\section*{Born effective charges in rutile: why are the two definitions equal, and what does the sum rule say about off-diagonal elements?}

\textbf{Question.} I am setting up Born effective charges for rutile TiO$_2$ in density functional perturbation theory. I can displace a sublattice and take the change of polarization, or apply an electric field and take the forces on fixed ions. Why must these give the same tensor, element by element? Why do the tensors add up to zero over the cell? And since my Ti tensors have $xy$ elements, does the sum rule fix those too?

\bigskip
\textbf{Answer.}

\subsection*{Conventions and result}

The electron charge is $-e$ with $e>0$. Sublattice $\kappa$ has ionic charge $eZ_\kappa$ (nucleus plus any frozen core) and moves by $\tau_{\kappa\beta}$ equally in every cell. The cell, of volume $\Omega$, is fixed. $\mathcal E$ is the total macroscopic field and $f_{\kappa\beta}$ is the force on one ion. Bands are doubly occupied for spin, $u_{n\mathbf k}$ is the cell-periodic part of a Bloch function, normalized over one cell, and $\partial_\alpha=\partial/\partial k_\alpha$. For sums over the occupied bands I write
\begin{equation}
\mathcal S[X]=\frac{2\Omega}{(2\pi)^3}\int_{\rm BZ}d^3k\sum_n^{\rm occ}X_{n\mathbf k},\qquad \mathcal S[1]=N_{\rm el},
\end{equation}
where $N_{\rm el}$ is the number of electrons per cell. The first index of $Z^*$ belongs to the polarization or field, the second to the displacement or force. The claim is
\begin{equation}
Z^*_{\kappa,\alpha\beta}
=\frac{\Omega}{e}\left.\frac{\partial P_\alpha}{\partial\tau_{\kappa\beta}}\right|_{\mathcal E=0}
=\frac1e\left.\frac{\partial f_{\kappa\beta}}{\partial\mathcal E_\alpha}\right|_{\tau}
=Z_\kappa\delta_{\alpha\beta}-2\,\mathcal S\big[{\rm Re}\langle u^{\tau}|i\partial_\alpha u\rangle\big],
\end{equation}
with $u^\tau=\partial u/\partial\tau_{\kappa\beta}$, and, for a neutral cell with a gap,
\begin{equation}
\sum_\kappa Z^*_{\kappa,\alpha\beta}=0 .
\end{equation}

\subsection*{Derivation 1: electric enthalpy and Berry phase}

\textbf{Reciprocity.} Let $\mathcal F(\mathcal E,\tau)$ be the stationary value, over the occupied orbitals, of
\begin{equation}
E_{\rm KS}[u;\tau]-\Omega\,\boldsymbol{\mathcal E}\cdot\mathbf P[u;\tau],
\end{equation}
taken as a power series in the field about zero. Since the orbitals are stationary, first derivatives act on the explicit parameters alone:
\begin{equation}
\frac{\partial\mathcal F}{\partial\mathcal E_\alpha}=-\Omega P_\alpha,\qquad
\frac{\partial\mathcal F}{\partial\tau_{\kappa\beta}}=-f_{\kappa\beta}.
\end{equation}
Differentiate each once more, with respect to the other variable. Mixed derivatives commute, so
\begin{equation}
\Omega\frac{\partial P_\alpha}{\partial\tau_{\kappa\beta}}
=-\frac{\partial^2\mathcal F}{\partial\mathcal E_\alpha\partial\tau_{\kappa\beta}}
=\frac{\partial f_{\kappa\beta}}{\partial\mathcal E_\alpha}.
\end{equation}

\textbf{Explicit form.} Choose orbitals that are smooth in $\mathbf k$ and $\tau$ and whose Bloch functions are periodic in $\mathbf k$. Up to a constant quantum, which drops out of derivatives,
\begin{equation}
\Omega P_\alpha=e\sum_\kappa Z_\kappa\tau_{\kappa\alpha}-e\,\mathcal S\big[\langle u|i\partial_\alpha u\rangle\big].
\end{equation}
The displacement derivative of the integrand is
\begin{equation}
\langle u^\tau|i\partial_\alpha u\rangle+\langle u|i\partial_\alpha u^\tau\rangle
=2\,{\rm Re}\langle u^\tau|i\partial_\alpha u\rangle+i\partial_\alpha\langle u|u^\tau\rangle .
\end{equation}
The last term is the derivative of a periodic function and integrates to zero over the Brillouin zone. What remains is the third expression in the claim.

\textbf{Sum rule.} Shift all ions by the same $\mathbf d$. The Bloch functions become $\psi(\mathbf r-\mathbf d)$, hence
\begin{equation}
u'_{n\mathbf k}(\mathbf r)=e^{-i\mathbf k\cdot\mathbf d}\,u_{n\mathbf k}(\mathbf r-\mathbf d),\qquad
\langle u'|i\partial_\alpha u'\rangle=d_\alpha+\langle u|i\partial_\alpha u\rangle .
\end{equation}
The polarization therefore changes by
\begin{equation}
\Omega\,\Delta P_\alpha=e\Big(\sum_\kappa Z_\kappa-N_{\rm el}\Big)d_\alpha=0
\end{equation}
for a neutral cell. By definition the left side is also $e\sum_{\kappa\beta}Z^*_{\kappa,\alpha\beta}d_\beta$. As $\mathbf d$ is arbitrary, the sum rule follows.

\subsection*{Derivation 2: currents, forces and momentum}

This route uses neither an enthalpy nor a Berry-phase polarization. It computes both responses and compares them.

Let $h_{\mathbf k}u_n=\varepsilon_nu_n$ and let $Q$ project on the empty states at $\mathbf k$. Here $u^\tau$ and $u^{\mathcal E}$ denote the parts of the first-order orbitals in the empty space. Parts in the occupied space rotate the occupied orbitals among themselves and leave sums over them unchanged. Let $w=\partial h_{\mathbf k}/\partial\tau_{\kappa\beta}$ at fixed density, and let $v^\tau$, $v^{\mathcal E}$ be the induced Hartree and exchange-correlation potentials, without the macroscopic Hartree term, which is already part of $\mathcal E$. A static displacement gives
\begin{equation}
(h-\varepsilon_n)u_n^\tau=-Q(w+v^\tau)u_n .
\end{equation}

\textbf{Polarization from current.} Move the sublattice slowly at rate $\dot\tau$. To first order in the rate, the time-dependent equation adds an orbital $\delta_n$ with
\begin{equation}
(h-\varepsilon_n)\delta_n=i\hbar\dot\tau\,u_n^\tau .
\end{equation}
With time-reversal symmetry, the densities from $\delta$ at $\mathbf k$ and $-\mathbf k$ cancel, so no induced potential enters here. The velocity operator is $\partial_\alpha h/\hbar$, and differentiating the band equation gives $Q(\partial_\alpha h)u_n=-(h-\varepsilon_n)Q\partial_\alpha u_n$. Each electron then contributes the velocity
\begin{equation}
\frac2\hbar{\rm Re}\langle u_n|\partial_\alpha h|\delta_n\rangle
=-2\dot\tau\,{\rm Re}\,\big(i\langle\partial_\alpha u_n|u_n^\tau\rangle\big)
=2\dot\tau\,{\rm Re}\langle u_n^\tau|i\partial_\alpha u_n\rangle .
\end{equation}
Multiply by $-e$, sum, and add the ionic current $eZ_\kappa\dot\tau\delta_{\alpha\beta}$. Since $\dot{\mathbf P}$ is the cell-averaged current density,
\begin{equation}
\Omega\frac{\partial P_\alpha}{\partial\tau_{\kappa\beta}}
=eZ_\kappa\delta_{\alpha\beta}-2e\,\mathcal S\big[{\rm Re}\langle u^\tau|i\partial_\alpha u\rangle\big].
\end{equation}

\textbf{Force from field.} A uniform field drives $\hbar\dot k_\alpha=-e\mathcal E_\alpha$. The same expansion, now with $\mathbf k$ as the slow parameter, gives per unit field
\begin{equation}
(h-\varepsilon_n)u_n^{\mathcal E}=-Q\,(ie\,\partial_\alpha+v^{\mathcal E})u_n .
\end{equation}
The Hellmann--Feynman force changes by
\begin{equation}
\frac{\partial f_{\kappa\beta}}{\partial\mathcal E_\alpha}
=eZ_\kappa\delta_{\alpha\beta}-2\,\mathcal S\big[{\rm Re}\langle u^{\mathcal E}|w|u\rangle\big].
\end{equation}
Eliminate $w$ with the displacement equation, then $h-\varepsilon_n$ with the field equation:
\begin{equation}
\langle u^{\mathcal E}|w|u\rangle
=\langle ie\,\partial_\alpha u|u^\tau\rangle+\langle u|v^{\mathcal E}|u^\tau\rangle-\langle u^{\mathcal E}|v^\tau|u\rangle .
\end{equation}
After summation, the last two terms give $\int v^{\mathcal E}n^\tau-\int v^\tau n^{\mathcal E}$, where $n^\tau$ and $n^{\mathcal E}$ are the induced densities. Each potential is the same symmetric kernel acting on its density, so the difference vanishes. The real part of the first term is $e\,{\rm Re}\langle u^\tau|i\partial_\alpha u\rangle$, and the force derivative equals the polarization derivative just found.

\textbf{Sum rule.} Displace all sublattices along $\beta$ and let $\mathbf p=-i\hbar\nabla$ act on cell-periodic functions. If the whole Kohn--Sham potential moves rigidly, the perturbation is $-(i/\hbar)[p_\beta,h_{\mathbf k}]$, and the displacement equation is solved by
\begin{equation}
\sum_\kappa u_n^{\tau_{\kappa\beta}}=-\frac i\hbar Qp_\beta u_n=-Q\nabla_\beta u_n .
\end{equation}
This is self-consistent: the occupied part removed by $Q$ adds nothing to the density, because $\langle u_m|\nabla_\beta u_n\rangle$ is anti-Hermitian. The induced density is thus $-\nabla_\beta n$, which produces the rigid shift of the potential that was supposed. Inserting the solution,
\begin{equation}
\sum_n2\,{\rm Re}\Big\langle\sum_\kappa u_n^{\tau_{\kappa\beta}}\Big|i\partial_\alpha u_n\Big\rangle
=-\frac2\hbar\sum_n{\rm Re}\langle u_n|p_\beta Q|\partial_\alpha u_n\rangle
=-\frac1\hbar\,\partial_\alpha\sum_n\langle u_n|p_\beta|u_n\rangle .
\end{equation}
The full momentum $\Pi_\beta(\mathbf k)=\sum_n\langle u_n|p_\beta+\hbar k_\beta|u_n\rangle$ of the occupied bands is periodic in $\mathbf k$. With $N_{\rm occ}=N_{\rm el}/2$ occupied bands, the right side is $N_{\rm occ}\delta_{\alpha\beta}-\partial_\alpha\Pi_\beta/\hbar$, and its second term integrates to zero. The electronic part of $\sum_\kappa Z^*_{\kappa,\alpha\beta}$ is therefore $-N_{\rm el}\delta_{\alpha\beta}$, which cancels $\sum_\kappa Z_\kappa\delta_{\alpha\beta}$ in a neutral cell.

\subsection*{Your off-diagonal elements}

Take the rutile structure with Ti at $(0,0,0)$ and $(\frac12,\frac12,\frac12)$, and O at $\pm(x,x,0)$ and $(\frac12\pm x,\frac12\mp x,\frac12)$. The mirrors $x\leftrightarrow y$ and $z\to-z$ leave the first Ti in place, so
\begin{equation}
Z^*_{\rm Ti,1}=\begin{pmatrix}A&B&0\\B&A&0\\0&0&C\end{pmatrix},\qquad
Z^*_{\rm Ti,2}=\begin{pmatrix}A&-B&0\\-B&A&0\\0&0&C\end{pmatrix}.
\end{equation}
The second follows from the fourfold screw axis, whose quarter turn reverses $B$. The same operations give two O tensors with elements $A',B',C'$ and two with $A',-B',C'$. The sum rule then gives
\begin{equation}
A+2A'=0,\qquad C+2C'=0,\qquad (B-B)+2(B'-B')=0 .
\end{equation}
It fixes $A'=-A/2$ and $C'=-C/2$. The $xy$ equation holds identically, so \emph{neither $B$ nor $B'$ is fixed by the sum rule}.

For a numerical model, assume $A=6$, $B=1$ and $C=7.5$. Then $A'=-3.0$ and $C'=-3.75$. Along the in-plane directions $\hat{\mathbf x}+\hat{\mathbf y}$ and $\hat{\mathbf x}-\hat{\mathbf y}$ the first Ti tensor is diagonal, with $A+B=7.0$ and $A-B=5.0$.

The effective charges of the two Ti sublattices along an in-plane direction swing in opposite senses about $A$, so $B$ drops out of their mean in every direction. Plotted is $\hat{\mathbf n}\cdot Z^*\hat{\mathbf n}=A\pm B\sin2\varphi$, with the upper sign for the first Ti, where $\hat{\mathbf n}$ makes the angle $\varphi$ with $x$ and the model values $A=6$ and $B=1$ are held fixed.

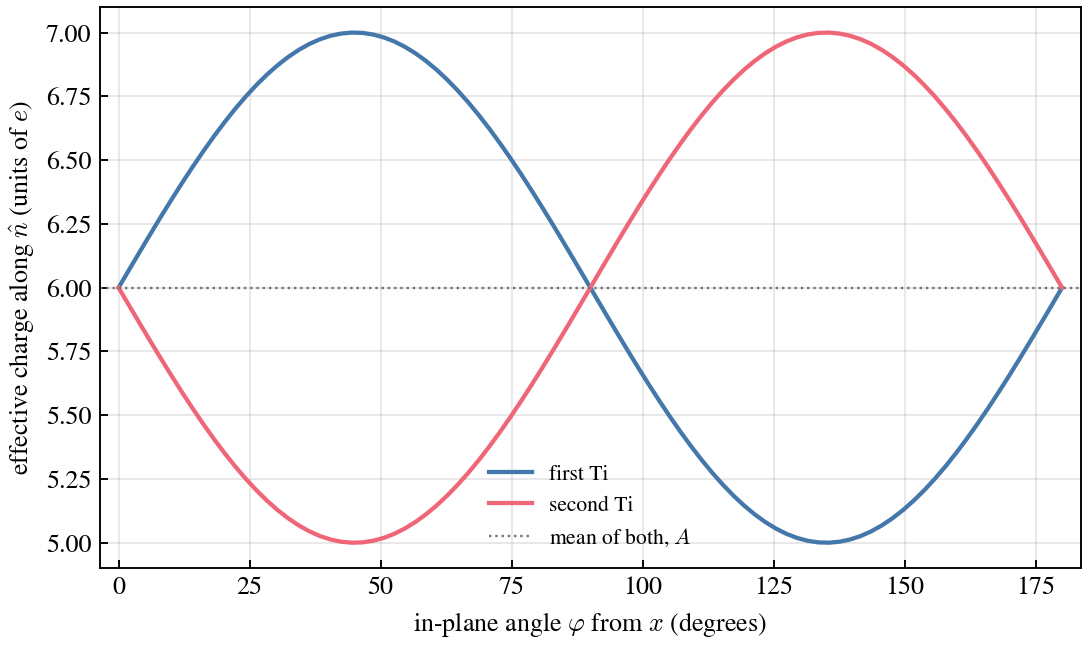

Now move the first Ti sublattice by $+d$ and the second by $-d$ along $x$, with O fixed. The $A$ terms cancel and the $B$ terms add:
\begin{equation}
\Delta P_x=0,\qquad \Delta P_y=\frac{2eBd}{\Omega},\qquad \Omega=a^2c .
\end{equation}
With the compiled values $a=4.59308$ \AA\ and $c=2.95889$ \AA\ (Burdett 1987) and $d=0.1$ \AA, the model gives $\Delta P_y$ = 0.0513 C/m$^2$ to first order in $d$.

Reciprocity gives the same element from forces. A field of 0.1 V/nm along $y$ pushes the first Ti along $x$ with 0.100 eV/nm and the second with −0.100 eV/nm. The work of these two forces over $+d$ and $-d$ is $2eB\mathcal E_yd=\Omega\mathcal E_y\Delta P_y$, as it must be.

\subsection*{What each route assumes}

\begin{itemize}
\item \textbf{Both:} a gap between occupied and empty states throughout the Brillouin zone, a fixed cell, linear response about zero macroscopic field, and spin-degenerate bands. The sum rule also needs a neutral cell and an energy that is unchanged when all ions and electrons shift together.
\item \textbf{Derivation 1:} an electric enthalpy that is stationary in the orbitals and twice continuously differentiable in field and displacement, the Berry-phase expression for $\mathbf P$, and occupied orbitals that are smooth and periodic in $\mathbf k$.
\item \textbf{Derivation 2:} slow driving, time-reversal symmetry, Hellmann--Feynman forces, a symmetric Hartree and exchange-correlation kernel, and a unique self-consistent linear response.
\end{itemize}